\section*{The James--Coolidge master integral in a two-donor model}

Two electrons move around two fixed centres $A$ and $B$ a distance $R$ apart. Write $r_{iA}$ and $r_{iB}$ for the distances of electron $i$ from the centres, and $r_{12}$ for the distance between the electrons. For $R,u,w>0$ the master integral is
\begin{equation}
f(u,w)=R\int\!\frac{d^3r_1}{4\pi}\int\!\frac{d^3r_2}{4\pi}\,
\frac{e^{-u(r_{1A}+r_{1B})-w(r_{2A}+r_{2B})}}{r_{12}\,r_{1A}r_{1B}r_{2A}r_{2B}} .
\label{def}
\end{equation}
Its closed form is
\begin{equation}
\begin{aligned}
f=\frac{1}{4uw}\Big[&e^{R(u+w)}\,\mathrm{Ei}(-2R(u+w))
+e^{-R(u+w)}\Big(\gamma+\ln\frac{2Ruw}{u+w}\Big)\\
&-e^{R(u-w)}\,\mathrm{Ei}(-2Ru)-e^{R(w-u)}\,\mathrm{Ei}(-2Rw)\Big],
\end{aligned}
\label{master}
\end{equation}
where $\gamma$ is Euler's constant and $\mathrm{Ei}(-x)=-\int_x^\infty e^{-t}\,dt/t$ for $x>0$.

This page derives (\ref{master}), then uses it in a model with two orbitals and two product states. The off-diagonal repulsion of that model is the Sugiura integral, and derivatives of $f$ in $u$ and $w$ rebuild it.

\section*{1. Derivation of the closed form}

Use prolate spheroidal coordinates for each electron,
\begin{equation}
\xi=\frac{r_A+r_B}{R}\ge 1,\qquad \eta=\frac{r_A-r_B}{R}\in[-1,1],
\end{equation}
with azimuth $\varphi$. Then $r_Ar_B=\tfrac14R^2(\xi^2-\eta^2)$ and
\begin{equation}
d^3r=\Big(\frac R2\Big)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad
\frac{d^3r}{r_Ar_B}=\frac R2\,d\xi\,d\eta\,d\varphi .
\label{measure}
\end{equation}
The Neumann expansion of the repulsion reads
\begin{equation}
\frac1{r_{12}}=\frac2R\sum_{l\ge0}(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta_1)P_l(\eta_2)+\dots
\label{neumann}
\end{equation}
Here $\xi_<$ and $\xi_>$ are the smaller and larger of $\xi_1,\xi_2$. The dots stand for terms proportional to $\cos m(\varphi_1-\varphi_2)$ with $m\ge1$, which vanish on integration over the azimuths. The functions of the second kind needed below are
\begin{equation}
Q_0(x)=\tfrac12\ln\frac{x+1}{x-1},\qquad Q_2(x)=P_2(x)Q_0(x)-\tfrac32x .
\label{Q}
\end{equation}

In (\ref{def}) the weight (\ref{measure}) does not depend on $\eta$. Since $\int_{-1}^1P_l\,d\eta=2\delta_{l0}$, the term $l=0$ survives. The prefactors combine to
\begin{equation}
R\,\frac{1}{(4\pi)^2}\Big(\frac R2\Big)^2(2\pi)^2\,2^2\,\frac2R=\frac{R^2}{2}.
\end{equation}
With $\alpha=Ru$ and $\beta=Rw$ this gives
\begin{equation}
f=\frac{R^2}{2}F(\alpha,\beta),\qquad
F=\int_1^\infty\!\!d\xi_1\int_1^\infty\!\!d\xi_2\;Q_0(\xi_>)\,e^{-\alpha\xi_1-\beta\xi_2}.
\label{F}
\end{equation}

Split the domain into $\xi_1>\xi_2$ and $\xi_2>\xi_1$, and do the integral over the smaller variable first. With $L(\sigma)=\int_1^\infty Q_0(\xi)e^{-\sigma\xi}d\xi$,
\begin{equation}
F=\frac{e^{-\beta}}{\beta}L(\alpha)+\frac{e^{-\alpha}}{\alpha}L(\beta)
-\Big(\frac1\alpha+\frac1\beta\Big)L(\alpha+\beta).
\label{split}
\end{equation}
To find $L$, set $\xi=1+p$, so that $Q_0=\frac12[\ln(p+2)-\ln p]$. The two parts are
\begin{equation}
\int_0^\infty e^{-\sigma p}\ln p\,dp=-\frac{\gamma+\ln\sigma}{\sigma},\qquad
\int_0^\infty e^{-\sigma p}\ln(p+2)\,dp=\frac{\ln2-e^{2\sigma}\mathrm{Ei}(-2\sigma)}{\sigma},
\end{equation}
the second by one integration by parts. Hence
\begin{equation}
L(\sigma)=\frac1{2\sigma}\Big[e^{-\sigma}(\gamma+\ln2\sigma)-e^{\sigma}\,\mathrm{Ei}(-2\sigma)\Big].
\label{L}
\end{equation}
Insert (\ref{L}) into (\ref{split}). Each term acquires the factor $1/(2\alpha\beta)$. The logarithms add up to $\ln2\alpha+\ln2\beta-\ln2(\alpha+\beta)=\ln[2\alpha\beta/(\alpha+\beta)]$, and Euler's constant is left once. Multiplication by $R^2/2$ gives (\ref{master}).

\paragraph{One-centre check.} Let $R\to0$. In (\ref{def}) both centres merge, and the angular average of $1/r_{12}$ is $1/r_>$, with $r_>$ the larger radius. The remaining radial integrals give
\begin{equation}
\lim_{R\to0}\frac fR=\frac12\Big[\frac1w\ln\frac{u+w}{u}+\frac1u\ln\frac{u+w}{w}\Big].
\end{equation}
The expansion of (\ref{master}) agrees: the terms of order $R^0$ in the bracket cancel, and those of order $R$ are $2R[(u+w)\ln(u+w)-u\ln u-w\ln w]$. This check fixes both the prefactor and the relative signs.

\section*{2. The smallest model: two donors, two orbitals}

Take two shallow donors in a doped semiconductor, each with charge $+e$, that share two electrons. The model has one isotropic band minimum with an assumed effective mass of 0.2 electron masses, and an assumed relative permittivity $\varepsilon=12$ that screens every Coulomb term. Its units of length and energy are
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}},
\end{equation}
which come to 3.18~nm and 37.8~meV. From here on lengths are in $a^*$ and energies in $E^*$. The Hamiltonian is
\begin{equation}
H=\sum_{i=1}^2\Big(-\tfrac12\nabla_i^2-\frac1{r_{iA}}-\frac1{r_{iB}}\Big)+\frac1{r_{12}}+\frac1R .
\end{equation}

The orbital basis is $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$. Each is the ground state of its own donor with energy $-\frac12$. The two-electron space is spanned by $a(1)b(2)$ and $b(1)a(2)$, so each donor holds one electron. Define
\begin{equation}
\begin{aligned}
S&=\langle a|b\rangle, & j&=\langle a|r_B^{-1}|a\rangle, & k&=\langle a|r_B^{-1}|b\rangle,\\
C&=\int\!\!\int\frac{a(1)^2b(2)^2}{r_{12}}, & K&=\int\!\!\int\frac{a(1)b(1)\,a(2)b(2)}{r_{12}} .
\end{aligned}
\end{equation}
The double integrals run over $d^3r_1\,d^3r_2$. The donor eigenvalue equations remove the kinetic terms and give
\begin{equation}
H_{11}=-1+\frac1R-2j+C,\qquad H_{12}=\Big(-1+\frac1R\Big)S^2-2Sk+K .
\end{equation}
By symmetry $H_{22}=H_{11}$. The overlap matrix has unit diagonal and off-diagonal $S^2$, so the eigenvectors are the sum and the difference of the two products:
\begin{equation}
E_\pm=\frac{H_{11}\pm H_{12}}{1\pm S^2}.
\label{levels}
\end{equation}
The plus sign is the spin singlet, the minus sign the triplet. In the splitting the constant $-1+1/R$ drops out:
\begin{equation}
\Delta=E_--E_+=\frac{2\,[\,S^2(C-2j)+2Sk-K\,]}{1-S^4}.
\label{Delta}
\end{equation}

Four of the five integrals are elementary. In spheroidal coordinates,
\begin{equation}
\begin{aligned}
S&=\frac{R^3}{2}\int_1^\infty\!\big(\xi^2-\tfrac13\big)e^{-R\xi}d\xi=e^{-R}\Big(1+R+\frac{R^2}3\Big),\\
k&=R^2\int_1^\infty\!\xi e^{-R\xi}d\xi=e^{-R}(1+R).
\end{aligned}
\end{equation}
The density $a^2$ has the potential $V(r)=1/r-(1+1/r)e^{-2r}$, so $j=V(R)$. Averaging $V(r_A)$ over $b^2$ gives
\begin{equation}
C=\frac1R-e^{-2R}\Big(\frac1R+\frac{11}{8}+\frac{3R}4+\frac{R^2}6\Big).
\end{equation}
The fifth integral, $K$, is where the master integral enters.

\section*{3. Rebuilding $K$ by derivatives}

Written out,
\begin{equation}
K=\frac1{\pi^2}\int\!\!\int\frac{e^{-(r_{1A}+r_{1B})-(r_{2A}+r_{2B})}}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
Compared with (\ref{def}) the factors $1/(r_Ar_B)$ are missing, so the weight of each electron is now $\xi^2-\eta^2$. A derivative $-\partial_u$ multiplies the integrand of $f$ by $R\xi_1$, and $-\partial_w$ by $R\xi_2$. This supplies powers of $\xi$ but no $\eta^2$. The Neumann expansion closes that gap. The angular integrals are
\begin{equation}
\int_{-1}^1(\xi^2-\eta^2)\,d\eta=\tfrac23(3\xi^2-1),\qquad
\int_{-1}^1(\xi^2-\eta^2)P_2(\eta)\,d\eta=-\tfrac4{15},
\end{equation}
and they vanish for every other $l$. Therefore
\begin{equation}
K=\frac{R^5}{8}\int\!\!\int\Big[\tfrac49(3\xi_1^2-1)(3\xi_2^2-1)Q_0(\xi_>)
+5\big(\tfrac{4}{15}\big)^2P_2(\xi_<)Q_2(\xi_>)\Big]e^{-R(\xi_1+\xi_2)}d\xi_1d\xi_2 .
\label{K2}
\end{equation}
Now use (\ref{Q}):
\begin{equation}
P_2(\xi_<)Q_2(\xi_>)=\tfrac14(3\xi_1^2-1)(3\xi_2^2-1)Q_0(\xi_>)-\tfrac32\,\xi_>P_2(\xi_<).
\end{equation}
The first piece has the same form as the $l=0$ term. Put
\begin{equation}
\begin{aligned}
M&=\int\!\!\int(3\xi_1^2-1)(3\xi_2^2-1)Q_0(\xi_>)e^{-R(\xi_1+\xi_2)}d\xi_1d\xi_2,\\
N&=\int\!\!\int\xi_>P_2(\xi_<)e^{-R(\xi_1+\xi_2)}d\xi_1d\xi_2 .
\end{aligned}
\end{equation}
The coefficients add to $\frac49+\frac54\big(\frac{4}{15}\big)^2=\frac8{15}$ for $M$ and $-\frac8{15}$ for $N$, so $K=\frac{R^5}{15}(M-N)$.

The integral $N$ needs no special function. Integrating over $\xi_>$ first,
\begin{equation}
N=2\int_1^\infty P_2(t)\,e^{-2Rt}\Big(\frac tR+\frac1{R^2}\Big)dt
=e^{-2R}\Big(\frac1{R^2}+\frac3{R^3}+\frac{15}{4R^4}+\frac{15}{8R^5}\Big).
\end{equation}
For $M$, (\ref{F}) gives $M=2R^{-6}(3\partial_u^2-R^2)(3\partial_w^2-R^2)f$ at $u=w=1$. The result is
\begin{equation}
\boxed{K=\frac{2}{15R}\,(3\partial_u^2-R^2)(3\partial_w^2-R^2)f\Big|_{u=w=1}
-e^{-2R}\Big(\frac18+\frac R4+\frac{R^2}5+\frac{R^3}{15}\Big)}
\label{Kf}
\end{equation}
Take the derivatives with $u$ and $w$ independent, and set $u=w=1$ afterwards.

\section*{4. The Sugiura form}

To carry out the derivatives, use $\alpha,\beta$ and $D=3\partial^2-1$, so that $M=D_\alpha D_\beta F$ at $\alpha=\beta=R$. For a product,
\begin{equation}
D(gh)=(Dg)h+6g'h'+3gh'' .
\label{prod}
\end{equation}
The exponential factors in $F$ are $g_\mp(\alpha)=e^{\mp\alpha}/\alpha$, and
\begin{equation}
Dg_-=\frac{6}{\alpha^3}S(\alpha),\qquad Dg_+=\frac6{\alpha^3}\bar S(\alpha),\qquad
\bar S(R)=e^{R}\Big(1-R+\frac{R^2}3\Big).
\end{equation}
Here $S(\alpha)$ is the overlap with $R$ replaced by $\alpha$. When no derivative falls on a logarithm or an exponential integral, the terms of $M$ are
\begin{equation}
\frac12\Big(\frac6{R^3}\Big)^2\Big[S^2(\gamma+\ln R)+\bar S^2\,\mathrm{Ei}(-4R)-2\bar SS\,\mathrm{Ei}(-2R)\Big].
\end{equation}
The other terms of $M$ are $e^{-2R}$ times a rational function. They come from two groups, stated here with the factor $\frac12$ of $F$ included and after multiplication by $\frac{R^5}{15}$, the factor of $M$ in $K$.

\begin{itemize}
\item \textbf{Functions of one variable.} By (\ref{prod}), the part of $D[g_-\ln\alpha-g_+\mathrm{Ei}(-2\alpha)]$ with derivatives on the special functions is $-6e^{-\alpha}/\alpha^2$. The other variable supplies $6S/R^3$. With the mirror term this makes $-\frac{12}{5}e^{-2R}\big(1+R+\frac{R^2}3\big)$.
\item \textbf{Functions of $x=\alpha+\beta$.} Applying (\ref{prod}) in both variables to $g(\alpha)g(\beta)h(x)$ gives, at $\alpha=\beta=R$, $(p+q\partial_x+r\partial_x^2)^2h$ with $p=Dg$, $q=6g'$, $r=3g$ held fixed. Apply this to $h=\mathrm{Ei}(-2x)$ with $g_+$ and to $h=-\ln x$ with $g_-$. The sum without the $p^2$ terms makes $e^{-2R}\big[\frac34\big(4+\frac15+2R\big)+\frac{2R^2}5\big]$.
\end{itemize}

Together the two groups give $e^{-2R}\big(\frac34-\frac{9R}{10}-\frac{2R^2}5\big)$. Adding the terms with $S$ and $\bar S$, multiplied by $\frac{R^5}{15}$ as well, and subtracting the elementary term of (\ref{Kf}) yields
\begin{equation}
\begin{aligned}
K={}&e^{-2R}\Big(\frac58-\frac{9R}{10}-\frac R4-\frac{3R^2}5-\frac{R^3}{15}\Big)\\
&+\frac{6}{5R}\Big[S^2(\gamma+\ln R)+\bar S^2\,\mathrm{Ei}(-4R)-2\bar SS\,\mathrm{Ei}(-2R)\Big],
\end{aligned}
\label{sug}
\end{equation}
which is Sugiura's integral. For $R\to0$ the orbitals coincide, so $K$ and $C$ must meet. Both formulas tend to $\frac58$.

\section*{5. Numbers}

Place the donors 6~nm apart, so $R=1.89$. The second column doubles the distance.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $d=6$ nm & $d=12$ nm\\
\hline
$R$ & 1.89 & 3.78\\
$S$ & 0.617 & 0.218\\
$j$ & 0.494 & 0.264\\
$k$ & 0.437 & 0.109\\
$C$ & 0.440 & 0.261\\
$K$ & 0.206 & 0.0212\\
$\Delta$ in $E^*$ & 0.290 & 0.0275\\
$\Delta$ in meV & 10.9 & 1.04\\
\hline
\end{tabular}
\end{center}

At the shorter distance (\ref{levels}) gives $E_+=-1.109$ and $E_-=-0.8197$ in units of $E^*$. The singlet lies lower. Doubling the distance divides the splitting by 10.5. These energies rest on the assumed mass and permittivity and belong to the model.

\section*{6. Comparison with the general statement}

\paragraph{The master integral itself.} At $R=1.89$, $u=1.2$, $w=0.7$, formula (\ref{master}) gives $f=0.011841$. Numerical integration of (\ref{F}) gives 0.011841. The two agree to the figures shown.

\paragraph{The derivative route.} At the shorter distance the derivative term of (\ref{Kf}) is 0.24618 and the subtracted elementary term is 0.040225. Their difference is $K=0.20596$. Numerical integration of (\ref{K2}), which uses neither $f$ nor its derivatives, gives 0.20596, which again agrees to the figures shown.

\paragraph{What each Neumann channel carries.} The $l=0$ channel holds the fraction $\frac49\big/\frac8{15}=\frac56$ of the derivative term, which is 0.20515. The $l=2$ channel holds the remaining sixth minus the elementary term, which is 8.05 × 10⁻⁴. A code that differentiates $f$ but omits the elementary term returns the value 0.24618 with its sixth uncompensated.

\paragraph{Effect on the splitting.} By (\ref{Delta}), $K$ lowers $\Delta$ by twice $K/(1-S^4)$, which is 0.481 in units of $E^*$. At the shorter distance this exceeds $\Delta$ itself. A small relative error in $K$ therefore produces a relative error in $\Delta$ that is 1.66 times as large and of opposite sign. With the elementary term omitted, $\Delta$ would come out as 0.196 instead of 0.290.

Does the elementary term still matter when the donors are farther apart? The plot shows $\Delta$ on a logarithmic scale against the donor distance $d$, once with the complete $K$ and once with the elementary term of (\ref{Kf}) omitted, for the assumed effective mass of 0.2 electron masses and $\varepsilon=12$. Both curves fall steeply, but the one without the term stays visibly below the other over the whole range, so the omission still matters at the larger distances shown.

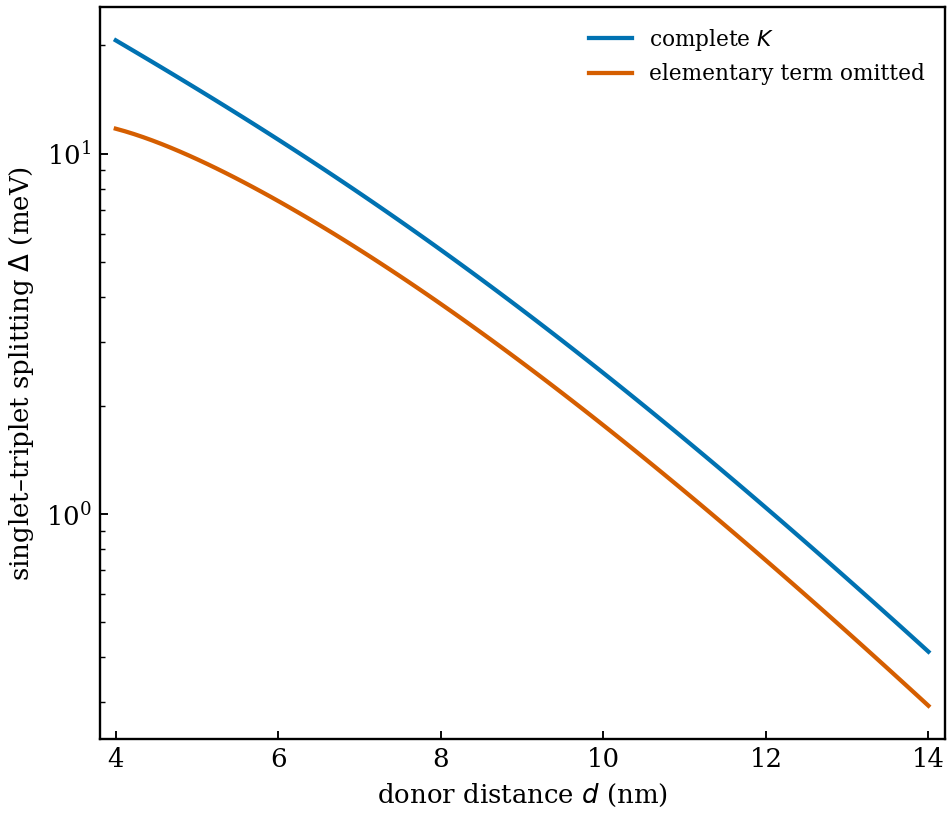

